APPENDIX: EFFECTIVE LENGTH OF A HEAT PIPE AS THE DISTANCE BETWEEN HEAT CENTROIDS

Premises and conventions

A straight, horizontal heat pipe extends from x = 0 to x = L. Its wick has the same cross-section A_w and permeability K everywhere and is saturated with liquid of constant density ρ, viscosity μ and latent heat h. The state is steady. Heat enters by evaporation at the rate e(x) ≥ 0 per unit length and leaves by condensation at the rate c(x) ≥ 0 per unit length. Sensible heat and axial conduction are set to zero. The liquid obeys Darcy's law, p(x) is its pressure, and no liquid passes either end of the wick. The liquid mass flow m(x) is counted positive toward larger x. The total heat input is

Q = ∫₀ᴸ e dx > 0,

and the heat put in minus the heat taken out between 0 and x is

q(x) = ∫₀ˣ [e(s) − c(s)] ds.

By the energy balance, q(x) is the heat that crosses position x toward larger x. It is called the axial heat flow.

PROBLEM 1. From heat rates to a pressure gradient

Express the liquid flow and the liquid pressure gradient at x through q(x). Show that the total condensation rate equals Q.

Solution. A slice of wick of length dx gains liquid at the rate c dx/h and loses liquid at the rate e dx/h. In the steady state the surplus leaves along the wick:

dm/dx = (c − e)/h.

Integration from the closed end, where m(0) = 0, gives

m(x) = −q(x)/h.

The other end is closed too, so m(L) = 0 and hence q(L) = 0. By the definition of q this means ∫₀ᴸ c dx = ∫₀ᴸ e dx = Q.

Darcy's law for the mass flow reads m = −(ρKA_w/μ) dp/dx. Inserting m = −q/h yields

dp/dx = B q(x),  with B = μ/(ρ h K A_w).   (1)

Where q is positive, the liquid runs toward smaller x and its pressure rises toward larger x. The constant B is a pressure difference per unit of heat flow and length.

PROBLEM 2. The two centroids

Define the centroids of evaporation and condensation by

x_e = (1/Q) ∫₀ᴸ x e dx,  x_c = (1/Q) ∫₀ᴸ x c dx.

(a) Find the end-to-end pressure difference Δp = p(L) − p(0) in terms of them.
(b) Confirm the result by direct integration for the overlapping profiles e = 2Q(L − x)/L² and c = 2Qx/L².

Solution. (a) Equation (1) gives Δp = B ∫₀ᴸ q dx. Integrate by parts, using dq/dx = e − c:

∫₀ᴸ q dx = [x q]₀ᴸ − ∫₀ᴸ x (e − c) dx.

The bracket vanishes because q(L) = 0 at the upper limit and x = 0 at the lower one. The remaining integral is Q(x_e − x_c), so

Δp = B Q (x_c − x_e) = μ Q (x_c − x_e)/(ρ h K A_w).   (2)

The length L_eff = x_c − x_e is the effective length. Two pairs of profiles with equal Q and equal centroids have the same Δp, whatever their shapes. The derivation places no condition on the sign of q, so equation (2) holds for the signed end-to-end difference even if the flow reverses somewhere along the pipe.

(b) The axial heat flow is

q = (2Q/L²) ∫₀ˣ (L − 2s) ds = 2Q x(L − x)/L².

Its integral over the pipe is 2Q(L/2 − L/3) = QL/3. The centroids are x_e = L/3 and x_c = 2L/3, so Q(x_c − x_e) = QL/3 as well. The two routes agree although evaporation and condensation overlap along the whole pipe.

PROBLEM 3. Evaporator, adiabatic section, condenser

The evaporator occupies the first length L_e, an adiabatic section of length L_a follows, and the condenser occupies the last length L_c.

(a) Find L_eff for uniform evaporation and uniform condensation.
(b) Find L_eff if the condensation rate instead falls linearly from its largest value at the condenser entrance to zero at the pipe end, with Q unchanged.

Solution. (a) The centroid of a uniform block is its midpoint. Hence x_e = L_e/2 and x_c = L_e + L_a + L_c/2, and

L_eff = L_a + (L_e + L_c)/2.   (3)

Direct integration confirms this. The flow q rises linearly from 0 to Q over L_e, stays at Q over L_a and falls linearly to 0 over L_c. The area under this trapezoid is Q(L_e/2 + L_a + L_c/2).

(b) Let y be the distance from the condenser entrance. The profile with total Q is c = 2Q(L_c − y)/L_c². Its centroid lies at

y_c = (2/L_c²) ∫ y(L_c − y) dy = L_c/3,

with the integral taken from 0 to L_c. Therefore

L_eff = L_e/2 + L_a + L_c/3.

The effective length is shorter than in (a) by L_c/6, and the end-to-end pressure difference is smaller by BQL_c/6.

PROBLEM 4. What a reversal changes

Let D be the largest liquid pressure in the wick minus the smallest.

(a) Show that D = Δp if q(x) ≥ 0 everywhere.
(b) Extend equation (2) to a section a ≤ x ≤ b at whose limits q vanishes.
(c) A uniform evaporator of width w sits at the middle of a pipe. Two equal, uniform condensers, one toward each end, have their midpoints at a distance d from the middle and do not overlap the evaporator. Find Δp and D.

Solution. (a) If q ≥ 0, equation (1) makes p a non-decreasing function of x. Its smallest value is then p(0) and its largest is p(L), so D = p(L) − p(0) = Δp. The absence of reversal is thus a sufficient condition for equation (2) to give the largest pressure difference in the wick.

(b) The integration by parts of Problem 2 can be carried out between a and b. The boundary term [x q] vanishes because q(a) = q(b) = 0. The same two zeros require that evaporation and condensation balance within the section. With Q′ > 0 the heat input of the section and x_e′, x_c′ the centroids of its own profiles,

p(b) − p(a) = B Q′ (x_c′ − x_e′).   (4)

(c) By symmetry both centroids of the whole pipe lie at the middle, so equation (2) gives Δp = 0. Also by symmetry q vanishes at the middle. It is non-negative to the right of the middle and non-positive to the left, so the pressure is smallest at the middle and takes its largest value at both ends. Equation (4) applies to the right half. The heat input there is Q/2, the evaporation centroid lies at w/4 from the middle, and the condensation centroid lies at d. Hence

D = (BQ/2)(d − w/4).

This is positive while Δp is zero. Equation (2) remains true here, but it no longer gives the pressure difference that the wick has to sustain.

PROBLEM 5. The capillary limit

Add four premises: the vapour pressure p_v is uniform, the liquid wets the wick with zero contact angle, the pores have the effective radius r, and the liquid charge is such that the highest liquid pressure equals p_v. The surface tension is σ. Find the largest heat input Q_max for profiles of fixed shape with q ≥ 0.

Solution. By the Young–Laplace law a meniscus in a pore of radius r sustains a pressure step p_v − p of at most 2σ/r. The step is zero where p is highest and equals D where p is lowest. The wick therefore stays supplied as long as

D ≤ 2σ/r.   (5)

For q ≥ 0, Problem 4(a) allows D to be replaced by BQL_eff. Solving for Q gives

Q_max = 2σ/(r B L_eff) = 2σ ρ h K A_w/(r μ L_eff).   (6)

At fixed wick and liquid, Q_max is inversely proportional to the distance between the centroids.

PROBLEM 6. Two processors in series

Two processors sit one behind the other on the pipe. Their footprints have midpoints x₁ < x₂, and each heats its footprint uniformly. The condenser lies beyond both, with its centroid at x_c. One processor dissipates P_h, the other the smaller power P_k.

(a) Find x_e and Δp with the stronger processor at x₁, farther from the condenser.
(b) Find the change in Δp when the processors trade places.

Solution. (a) The first moment of the evaporation profile is the sum of the two block moments, so

x_e = (P_h x₁ + P_k x₂)/(P_h + P_k).

With Q = P_h + P_k, equation (2) becomes

Δp = B [P_h (x_c − x₁) + P_k (x_c − x₂)].   (7)

Each processor contributes its power times its own distance to the condensation centroid. From x = 0 to the condenser entrance q does not decrease, and it starts from zero. Inside the condenser it does not increase, and it ends at zero. Hence q ≥ 0 everywhere, and Δp is also the largest pressure difference D.

(b) Exchanging P_h and P_k in equation (7) and subtracting gives

Δp(stronger far) − Δp(stronger near) = B (P_h − P_k)(x₂ − x₁).   (8)

The right-hand side is positive. The order with the stronger processor next to the condenser has the smaller pressure difference.

PROBLEM 7. Numbers for the processor pipe

The processors dissipate 30 W and 15 W. Counted from x = 0, the pipe has a footprint of 30 mm, a gap of 20 mm, a second footprint of 30 mm, an adiabatic section of 40 mm and a uniform condenser of 80 mm. The model liquid has the assumed values μ = 4 × 10⁻⁴ Pa s, ρ = 1000 kg/m³, h = 2.3 × 10⁶ J/kg and σ = 0.06 N/m. The model wick has the assumed values K = 5 × 10⁻¹¹ m², A_w = 10 mm² and r = 0.04 mm. The premises of Problem 5 apply.

Order I has the stronger processor at the far end, order II has it next to the condenser.

(a) Find the effective length and pressure difference for both orders.
(b) Check them section by section.
(c) Both powers are raised by the same factor to a total of 72 W. Which order stays within the capillary limit?

Solution. (a) The footprint midpoints are x₁ = 15.0 mm and x₂ = 65.0 mm, and the condensation centroid is x_c = 160.0 mm. Equation (1) gives B = 348 Pa/(W m).

Order I: x_e = 31.7 mm, L_eff = 128.3 mm, Δp = 2008.7 Pa.
Order II: x_e = 48.3 mm, L_eff = 111.7 mm, Δp = 1747.8 Pa.

The difference between the orders is 260.9 Pa, which is the value of equation (8).

(b) Over each section the pressure rise is B times the mean axial heat flow times the section length. Under a footprint the mean flow is the entering flow plus half the local power. In the condenser it is Q/2.

Section: rise in order I; rise in order II
First footprint: 156.5 Pa; 78.3 Pa
Gap: 208.7 Pa; 104.3 Pa
Second footprint: 391.3 Pa; 313.0 Pa
Adiabatic section: 626.1 Pa; 626.1 Pa
Condenser: 626.1 Pa; 626.1 Pa
Sum: 2008.7 Pa; 1747.8 Pa

The sums reproduce the centroid results. The orders differ in the first three sections. Beyond the second footprint the axial heat flow is the same in both orders.

(c) The capillary pressure available is 2σ/r = 3000.0 Pa. Raising both powers by one factor leaves x_e unchanged, so equation (6) applies with the lengths found in (a). It gives Q_max = 67.2 W for order I and 77.2 W for order II. At 72 W order I would need 3213.9 Pa, more than is available. Order II needs 2796.5 Pa and stays within the limit. In this model the choice of order decides whether the wick can supply both processors.

PROBLEM 8. The condenser between the processors

The same pipe, of total length 200.0 mm, is rearranged at the original powers. The stronger processor covers the first 30 mm, the weaker one the last 30 mm, and the uniform condenser of 80 mm is centred at mid-length. Find Δp and D.

Solution. The centroids are x_e = 71.7 mm and x_c = 100.0 mm. Equation (2) gives Δp = 443.5 Pa.

The axial heat flow is positive on the side of the stronger processor and negative on the side of the weaker one, so it reverses inside the condenser. It vanishes at the point z where the condenser has released P_h, which is the fraction P_h/Q of its length from its entrance on the stronger side. This places z at 113.3 mm. The pressure rises from x = 0 to z and falls from z to L.

Let g be the gap between a footprint and the condenser, here 30.0 mm, let w be the footprint width and L_c the condenser length. Equation (4), applied to the section from 0 to z, gives

p(z) − p(0) = B P_h [w/2 + g + L_c P_h/(2Q)] = 747.8 Pa.

The mirrored argument for the section from z to L gives

p(z) − p(L) = B P_k [w/2 + g + L_c P_k/(2Q)] = 304.3 Pa.

The first value is the larger, so D = 747.8 Pa. Subtracting the second value from the first returns Δp = 443.5 Pa, in agreement with equation (2). The capillary condition (5) has to be applied to D, which exceeds Δp in this arrangement. With the condenser at the end of the pipe, as in Problem 7, the flow keeps one direction, D and Δp coincide, and the distance between the heat centroids fixes the capillary limit.

Position x runs from 0 to L in the plot of the liquid pressure p(x) − p(0) for both orders of Problem 7 and for the condenser between the processors, with the powers held at 30 W and 15 W and the same model liquid and wick. In both orders the pressure rises all the way to the pipe end, where it reaches Δp = D. With the condenser between the processors it peaks at z, at the height D, and then falls to the smaller end value Δp.

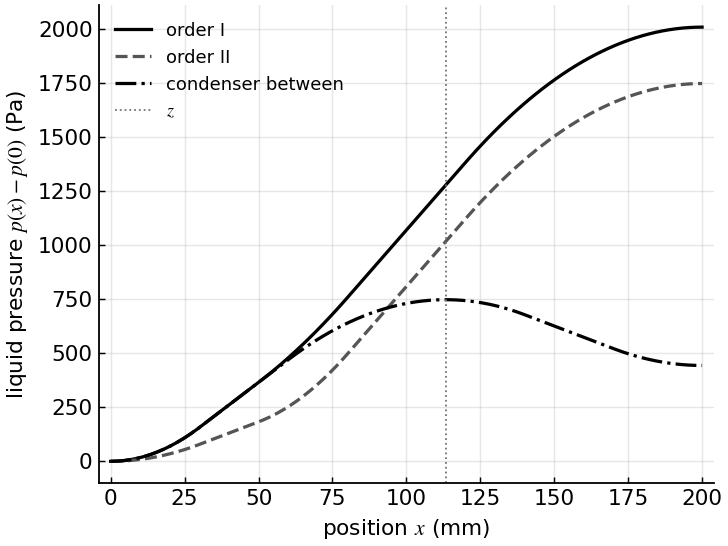

